\section*{Series resistance of a multi-ring circular contact structure}

\subsection*{Premises and notation}

\begin{enumerate}
\item The semiconductor is a conducting sheet on an insulating substrate. It has one potential $V_s$ at each point of the plane, and its sheet resistance $R_{sh}>0$ is the same under the metal and between the contacts. The metal is a second sheet, with potential $V_m$ and sheet resistance $R_m\ge 0$.
\item The interface is ohmic, with specific contact resistivity $\rho_c>0$. The current density from metal to semiconductor is $u/\rho_c$, where $u=V_m-V_s$.
\item The structure is rotationally symmetric and occupies $r_0\le r\le r_e$. The metal is interrupted by $N$ gaps $r_i<r<r_i+s$, $i=1,\dots,N$. This leaves $N+1$ rings $a_j\le r\le b_j$, $j=0,\dots,N$, with $a_0=r_0$, $a_j=r_j+s$ for $j\ge1$, $b_j=r_{j+1}$ for $j<N$, and $b_N=r_e$. The ring widths are $w_j=b_j-a_j$.
\item A steady current $I$ enters the metal uniformly along the circle $r_0$ and leaves it uniformly along the circle $r_e$. No current crosses these two circles in the semiconductor, and the intermediate rings have no external connection. The leads add a constant series resistance $R_L$, so that the measured resistance is $R=R_L+[V_m(r_0)-V_m(r_e)]/I$.
\end{enumerate}

Radial currents count as positive outward. The abbreviations for the two sheets are
\begin{equation}
R_t=R_{sh}+R_m,\qquad f=\frac{R_m}{R_t},\qquad R_p=\frac{R_{sh}R_m}{R_t}=fR_{sh}=(1-f)R_m .
\label{eq:abbr}
\end{equation}
The transfer length $L_T$ and the decay length $L$ of the two coupled sheets are defined by
\begin{equation}
L_T=\sqrt{\frac{\rho_c}{R_{sh}}},\qquad L=\sqrt{\frac{\rho_c}{R_t}}=L_T\sqrt{1-f}\le L_T .
\label{eq:lengths}
\end{equation}

\subsection*{Statement}

Let all rings be wide, $w_j\gg L_T$, and all radii large, $r_0\gg L_T$. To leading order in $L/a_j$ and $e^{-w_j/L}$,
\begin{equation}
R=R_L+\frac{R_{sh}}{2\pi}\sum_{i=1}^{N}\left[\ln\left(1+\frac{s}{r_i}\right)+(1-f)^{3/2}\left(\frac{L_T}{r_i}+\frac{L_T}{r_i+s}\right)\right]+R_M ,
\label{eq:main}
\end{equation}
with the metal terms
\begin{equation}
R_M=\frac{R_p}{2\pi}\sum_{j=0}^{N}\ln\frac{b_j}{a_j}+\frac{fR_mL}{2\pi}\left(\frac1{r_0}+\frac1{r_e}\right).
\label{eq:metal}
\end{equation}
For equipotential metal, $R_m=0$, both $f$ and $R_M$ vanish and
\begin{equation}
R=R_L+\frac{R_{sh}}{2\pi}\sum_{i=1}^{N}\left[\ln\left(1+\frac{s}{r_i}\right)+\frac{L_T}{r_i}+\frac{L_T}{r_i+s}\right].
\label{eq:ideal}
\end{equation}
Each gap contributes one sheet term and two contact terms, one for each of its edges. The lead resistance enters once, whatever the number of gaps.

With the geometric sums
\begin{equation}
G=\sum_{i=1}^{N}\ln\left(1+\frac{s}{r_i}\right),\qquad H=\sum_{i=1}^{N}\left(\frac1{r_i}+\frac1{r_i+s}\right),
\label{eq:GH}
\end{equation}
an equivalent form of \eqref{eq:main} is
\begin{equation}
R=R_0+\frac{R_*}{2\pi}\,(G+LH),\qquad R_*=(1-f)R_{sh}=\frac{R_{sh}^2}{R_t},
\label{eq:compact}
\end{equation}
where the offset
\begin{equation}
R_0=R_L+\frac{R_p}{2\pi}\ln\frac{r_e}{r_0}+\frac{fR_mL}{2\pi}\left(\frac1{r_0}+\frac1{r_e}\right)
\label{eq:offset}
\end{equation}
is independent of the number, width and position of the gaps.

\subsection*{Proof}

\paragraph{Step 1: Ohm's law and charge conservation.}
Let $I_s(r)$ and $I_m(r)$ be the currents through the circle of radius $r$ in the semiconductor and in the metal. An annulus of width $dr$ has length $dr$ and breadth $2\pi r$, so Ohm's law in the two sheets reads
\begin{equation}
\frac{dV_s}{dr}=-\frac{R_{sh}I_s}{2\pi r},\qquad \frac{dV_m}{dr}=-\frac{R_mI_m}{2\pi r}.
\label{eq:ohm}
\end{equation}
Under a ring, the interface area $2\pi r\,dr$ of this annulus passes the current $2\pi r\,dr\,u/\rho_c$ from the metal to the semiconductor:
\begin{equation}
\frac{dI_s}{dr}=-\frac{dI_m}{dr}=\frac{2\pi r\,u}{\rho_c}.
\label{eq:transfer}
\end{equation}
By premise 4 no current enters or leaves between $r_0$ and $r_e$. Hence $I_s+I_m=I$ on every circle, and the rings and gaps are in series.

\paragraph{Step 2: a gap.}
A gap contains no metal, so $I_s=I$ there. Integration of the first equation of \eqref{eq:ohm} across gap $i$ gives
\begin{equation}
R_{\mathrm{gap},i}=\frac{V_s(r_i)-V_s(r_i+s)}{I}=\frac{R_{sh}}{2\pi}\ln\left(1+\frac{s}{r_i}\right).
\label{eq:gap}
\end{equation}

\paragraph{Step 3: separation of the equations under a ring.}
Consider one ring $a\le r\le b$ of width $w=b-a$, and introduce the weighted mean potential $W=(1-f)V_m+fV_s$. By \eqref{eq:abbr} both currents appear in $dW/dr$ with the same coefficient $R_p$, so their sum $I$ determines it:
\begin{equation}
\frac{dW}{dr}=-\frac{R_pI}{2\pi r},\qquad W(a)-W(b)=\frac{R_pI}{2\pi}\ln\frac ba .
\label{eq:W}
\end{equation}
The two potentials follow from $W$ and $u$ as
\begin{equation}
V_s=W-(1-f)u,\qquad V_m=W+fu .
\label{eq:back}
\end{equation}
Subtracting the two equations \eqref{eq:ohm} and using $I_m=I-I_s$ gives
\begin{equation}
2\pi r\frac{du}{dr}=R_{sh}I_s-R_mI_m=R_tI_s-R_mI .
\label{eq:uprime}
\end{equation}
Differentiate this relation and insert \eqref{eq:transfer}. Since $R_t/\rho_c=1/L^2$, the result is the modified Bessel equation of order zero,
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{u}{L^2}.
\label{eq:bessel}
\end{equation}

\paragraph{Step 4: edge conditions.}
At an edge that borders a gap the metal ends, so $I_m=0$ and $I_s=I$. At a terminal edge, $r_0$ or $r_e$, premise 4 gives $I_s=0$ and $I_m=I$. By \eqref{eq:uprime} both cases take the form
\begin{equation}
\frac{du}{dr}=\frac{pI}{2\pi r},\qquad
p=\begin{cases}R_{sh}&\text{at a gap edge,}\\ -R_m&\text{at a terminal edge.}\end{cases}
\label{eq:edge}
\end{equation}
The potential that connects the ring to the next series element is $V_s$ at a gap edge and $V_m$ at a terminal edge. By \eqref{eq:back} it equals $W-pu/R_t$ in both cases. Let $p_a$ and $p_b$ be the values of $p$ at the inner and outer edge. The drop of the connecting potential across the ring, divided by $I$, is then
\begin{equation}
R_{\mathrm{ring}}=\frac{R_p}{2\pi}\ln\frac ba+\frac{p_bu(b)-p_au(a)}{R_tI}.
\label{eq:ringu}
\end{equation}

\paragraph{Step 5: solution for a ring of any width.}
Put $x=r/L$, $\alpha=a/L$ and $\beta=b/L$. The solutions of \eqref{eq:bessel} are the combinations of the modified Bessel functions $\mathrm I_0(x)$ and $\mathrm K_0(x)$, whose derivatives are $\mathrm I_1(x)$ and $-\mathrm K_1(x)$. The two conditions \eqref{eq:edge} are linear equations for the two coefficients, with determinant, up to sign,
\begin{equation}
D=\mathrm I_1(\beta)\mathrm K_1(\alpha)-\mathrm I_1(\alpha)\mathrm K_1(\beta).
\label{eq:D}
\end{equation}
Because $\mathrm I_1$ is positive and increasing and $\mathrm K_1$ is positive and decreasing, $D>0$ for $\beta>\alpha$. The solution is therefore unique. It is
\begin{equation}
\begin{split}
u=\frac{IL}{2\pi D}\Big\{&\frac{p_b}{b}\big[\mathrm K_1(\alpha)\mathrm I_0(x)+\mathrm I_1(\alpha)\mathrm K_0(x)\big]\\
&-\frac{p_a}{a}\big[\mathrm K_1(\beta)\mathrm I_0(x)+\mathrm I_1(\beta)\mathrm K_0(x)\big]\Big\}.
\end{split}
\label{eq:u}
\end{equation}
Indeed, the $x$-derivative of the first square bracket is $0$ at $\alpha$ and $D$ at $\beta$, and that of the second is $-D$ at $\alpha$ and $0$ at $\beta$, which reproduces \eqref{eq:edge}.

The Wronskian relation $\mathrm I_0(x)\mathrm K_1(x)+\mathrm I_1(x)\mathrm K_0(x)=1/x$ reduces the first bracket at $x=\alpha$ to $L/a$ and the second at $x=\beta$ to $L/b$. The edge values are thus
\begin{equation}
u(a)=\frac{IL}{2\pi}\left(\frac{p_bL}{abD}-\frac{p_aQ}{a}\right),\qquad
u(b)=\frac{IL}{2\pi}\left(\frac{p_bP}{b}-\frac{p_aL}{abD}\right),
\label{eq:uedge}
\end{equation}
where
\begin{equation}
\begin{split}
P&=\frac{\mathrm K_1(\alpha)\mathrm I_0(\beta)+\mathrm I_1(\alpha)\mathrm K_0(\beta)}{D},\\
Q&=\frac{\mathrm K_1(\beta)\mathrm I_0(\alpha)+\mathrm I_1(\beta)\mathrm K_0(\alpha)}{D}.
\end{split}
\label{eq:PQ}
\end{equation}
Insertion of \eqref{eq:uedge} into \eqref{eq:ringu} gives
\begin{equation}
R_{\mathrm{ring}}=\frac{R_p}{2\pi}\ln\frac ba+\frac{L}{2\pi R_t}\left(\frac{p_a^2Q}{a}+\frac{p_b^2P}{b}-\frac{2p_ap_bL}{abD}\right).
\label{eq:ring}
\end{equation}
This result uses premises 1 to 4 and places no condition on the width or radius of the ring.

\paragraph{Step 6: wide rings of large radius.}
Since $L\le L_T$, the conditions of the statement imply $\alpha\gg1$ and $\beta-\alpha=w/L\gg1$. The large-argument expansions are
\begin{equation}
\begin{split}
\mathrm I_\nu(x)&=\frac{e^{x}}{\sqrt{2\pi x}}\left[1-\frac{4\nu^2-1}{8x}+O(x^{-2})\right],\\
\mathrm K_\nu(x)&=\sqrt{\frac{\pi}{2x}}\,e^{-x}\left[1+\frac{4\nu^2-1}{8x}+O(x^{-2})\right].
\end{split}
\label{eq:asym}
\end{equation}
In \eqref{eq:D} and \eqref{eq:PQ}, each product of an $\mathrm I$ at $\alpha$ with a $\mathrm K$ at $\beta$ is smaller than its companion by a factor of order $e^{-2w/L}$. Up to corrections of that order, $P=\mathrm I_0(\beta)/\mathrm I_1(\beta)$ and $Q=\mathrm K_0(\alpha)/\mathrm K_1(\alpha)$. The leading term of $D$ is $e^{w/L}/(2\sqrt{\alpha\beta})$. Therefore
\begin{equation}
P\simeq1+\frac{L}{2b},\qquad Q\simeq1-\frac{L}{2a},\qquad \frac{2L}{abD}\simeq\frac{4e^{-w/L}}{\sqrt{ab}} .
\label{eq:limits}
\end{equation}
The last term of \eqref{eq:ring}, which couples the two edges, falls exponentially with the width. At leading order it drops out and $P=Q=1$, which leaves
\begin{equation}
R_{\mathrm{ring}}\simeq\frac{R_p}{2\pi}\ln\frac ba+\frac{L}{2\pi R_t}\left(\frac{p_a^2}{a}+\frac{p_b^2}{b}\right).
\label{eq:wide}
\end{equation}
A wide ring thus acts as its two sheets in parallel, plus one separate resistance for each edge.

\paragraph{Step 7: summation.}
The potential $V_s$ is continuous at every gap edge, because its derivative in \eqref{eq:ohm} is bounded. The drops across rings and gaps therefore add up to $V_m(r_0)-V_m(r_e)$, and
\begin{equation}
R=R_L+\sum_{i=1}^{N}R_{\mathrm{gap},i}+\sum_{j=0}^{N}R_{\mathrm{ring},j}.
\label{eq:sum}
\end{equation}
The leads lie outside both sums. Now insert \eqref{eq:gap} and \eqref{eq:wide}. The gap edges are the $2N$ circles $r_i$ and $r_i+s$, each belonging to one ring. An edge of this kind at radius $r$ contributes
\begin{equation}
\frac{R_{sh}^2L}{2\pi R_t\,r}=\frac{R_*L}{2\pi r}=\frac{R_{sh}}{2\pi}\,(1-f)^{3/2}\,\frac{L_T}{r},
\label{eq:oneedge}
\end{equation}
where the last form uses \eqref{eq:lengths}. Grouping these edge terms by gap produces the sum in \eqref{eq:main}. The two terminal edges have $p^2/R_t=fR_m$; together with the logarithms of the rings they give \eqref{eq:metal}. This proves \eqref{eq:main} and its special case \eqref{eq:ideal}.

Rings and gaps together fill the interval from $r_0$ to $r_e$, so their logarithms telescope:
\begin{equation}
\sum_{j=0}^{N}\ln\frac{b_j}{a_j}=\ln\frac{r_e}{r_0}-G .
\label{eq:telescope}
\end{equation}
The total coefficient of $G$ becomes $(R_{sh}-R_p)/2\pi=R_*/2\pi$. By \eqref{eq:oneedge} the coefficient of $H$ is $R_*L/2\pi$, and the remaining terms form $R_0$. This proves \eqref{eq:compact} and \eqref{eq:offset}.

\subsection*{Consequences for extraction}

\paragraph{Contact signal and lead error.}
The contact signal of the gap edges in \eqref{eq:compact} is
\begin{equation}
R_{\mathrm{con}}=\frac{R_*LH}{2\pi}.
\label{eq:signal}
\end{equation}
Suppose that both sheet resistances are known and that the lead resistance is underestimated by $\delta$. Solving \eqref{eq:compact} for $L$, with the other terms of $R_0$ held fixed, then returns $L(1+\delta/R_{\mathrm{con}})$. Since $\rho_c=R_tL^2$, the relative error of the contact resistivity is
\begin{equation}
\frac{\Delta\rho_c}{\rho_c}=\left(1+\frac{\delta}{R_{\mathrm{con}}}\right)^2-1 .
\label{eq:error}
\end{equation}
Every added gap increases $H$ and so reduces this error for a given $\delta>0$. A gap placed farther out adds less to $H$ than the first, so for $N>1$ the gain over the innermost gap alone is smaller than $N$. The ratio of the contact term to the sheet term, $LH/G$, tends to $2L/s$ as $s/r_1\to0$, for any $N$. Added gaps thus raise the contact signal relative to the leads, and narrower gaps raise it relative to the sheet term.

\paragraph{Elimination of the offset.}
Take three structures A, B and C with the same layers and the same $r_0$, $r_e$ and $R_L$, and hence the same $R_0$. Let $\Delta R_X$, $\Delta G_X$ and $\Delta H_X$ be the differences between structure $X$ and structure C. Equation \eqref{eq:compact} gives $2\pi\Delta R_X=R_*\Delta G_X+R_*L\,\Delta H_X$ for $X=A,B$. If the determinant $\Delta G_A\Delta H_B-\Delta G_B\Delta H_A$ is not zero, Cramer's rule yields
\begin{equation}
\begin{split}
R_*&=2\pi\,\frac{\Delta R_A\Delta H_B-\Delta R_B\Delta H_A}{\Delta G_A\Delta H_B-\Delta G_B\Delta H_A},\\
L&=\frac{\Delta G_A\Delta R_B-\Delta G_B\Delta R_A}{\Delta R_A\Delta H_B-\Delta R_B\Delta H_A}.
\end{split}
\label{eq:cramer}
\end{equation}
With $R_m$ known, $R_{sh}$ is the positive root of the quadratic equation $R_{sh}^2=R_*(R_{sh}+R_m)$:
\begin{equation}
R_{sh}=\tfrac12\left(R_*+\sqrt{R_*^2+4R_*R_m}\right),\qquad \rho_c=(R_{sh}+R_m)L^2 .
\label{eq:extract}
\end{equation}
An evaluation that sets $R_m=0$ returns instead $R_*L^2=(1-f)^2\rho_c$, which is too low whenever the metal has resistance.

\subsection*{Numerical illustration: Mo rings on n$^+$ InGaAs}

The stack is represented by a model with assumed parameters: $R_{sh}$ = 40 $\Omega$ per square for the InGaAs layer, $R_m$ = 0.5 $\Omega$ per square for the Mo film, $\rho_c$ = 1 $\Omega\,\mu\mathrm{m}^2$ for the interface, and $R_L$ = 1 $\Omega$ for the leads. All results below belong to this model. The parameters give $f$ = 0.0123, $L_T$ = 0.1581 $\mu$m, $L$ = 0.1571 $\mu$m and $R_*$ = 39.51 $\Omega$.

The terminals lie at $r_0$ = 20 $\mu$m and $r_e$ = 85 $\mu$m, so that $R_0$ = 1.1137 $\Omega$. The inner gap edges are $r_i=r_1+(i-1)d$, with $r_1$ = 30 $\mu$m and pitch $d$ = 5 $\mu$m. Structures A and B have ten gaps each and differ in gap width; structure C has the innermost gap of A alone. The narrowest ring has $w/L_T$ = 19.0, and $r_0/L_T$ = 126, so the conditions of the statement are met.

The table lists $R$ from \eqref{eq:compact}. Its last column gives, in parts per million, the relative amount by which the Bessel-function result, \eqref{eq:sum} with \eqref{eq:ring}, exceeds this value.

\begin{center}
\begin{tabular}{cccccccc}
\hline
 & $N$ & $s$ ($\mu$m) & $G$ & $H$ ($\mu\mathrm{m}^{-1}$) & $R_{\mathrm{con}}$ ($\Omega$) & $R$ ($\Omega$) & excess (ppm)\\
\hline
A & 10 & 0.5 & 0.1029 & 0.4116 & 0.4067 & 2.1675 & 5.0 \\
B & 10 & 2 & 0.4049 & 0.4050 & 0.4002 & 4.0598 & 8.6 \\
C & 1 & 0.5 & 0.01653 & 0.06612 & 0.0653 & 1.2830 & 2.7 \\
\hline
\end{tabular}
\end{center}

Taking the three unrounded Bessel-function resistances as readings, \eqref{eq:cramer} and \eqref{eq:extract} return $R_{sh}$ = 40.001 $\Omega$ per square and $\rho_c$ = 0.99999 $\Omega\,\mu\mathrm{m}^2$, without use of the value of $R_L$. Setting $R_m=0$ in the same evaluation gives 0.975 $\Omega\,\mu\mathrm{m}^2$, which is 2.5 percent too low.

The ten gaps of A raise the contact signal by a factor of 6.23 over the single gap of C, at the same lead resistance. By \eqref{eq:error}, an assumed lead error of $\delta$ = 0.01 $\Omega$ changes the contact resistivity inferred from C alone by 33 percent, and that inferred from A alone by 5.0 percent.

The ten gaps of A are compared with the single gap of C in the plot of the error \eqref{eq:error} against $\rho_c$, with $\delta$ = 0.01 $\Omega$, the sheet resistances and the geometry held fixed. Both errors grow as the contact improves, because $R_{\mathrm{con}}\propto\sqrt{\rho_c}$. On the logarithmic axes the two curves have the same shape, and A reaches any given error at a contact resistivity lower than that of C by a factor of 39, the square of the gain in contact signal.

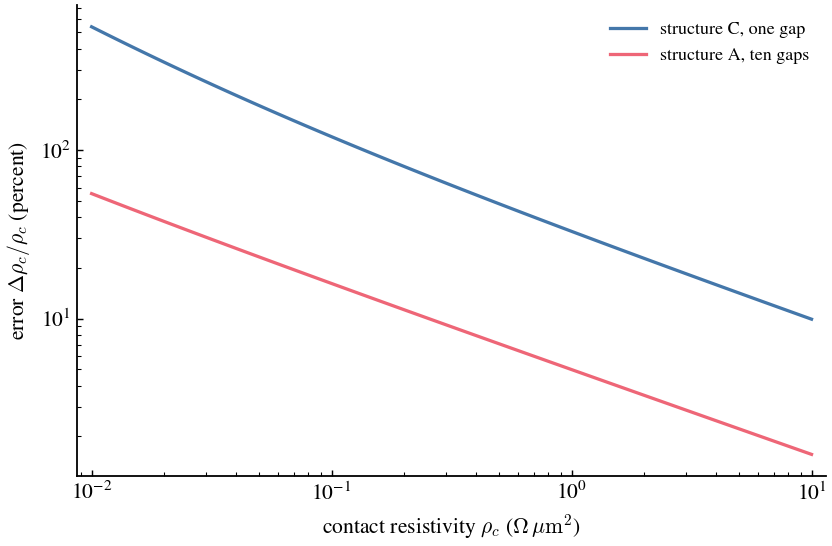

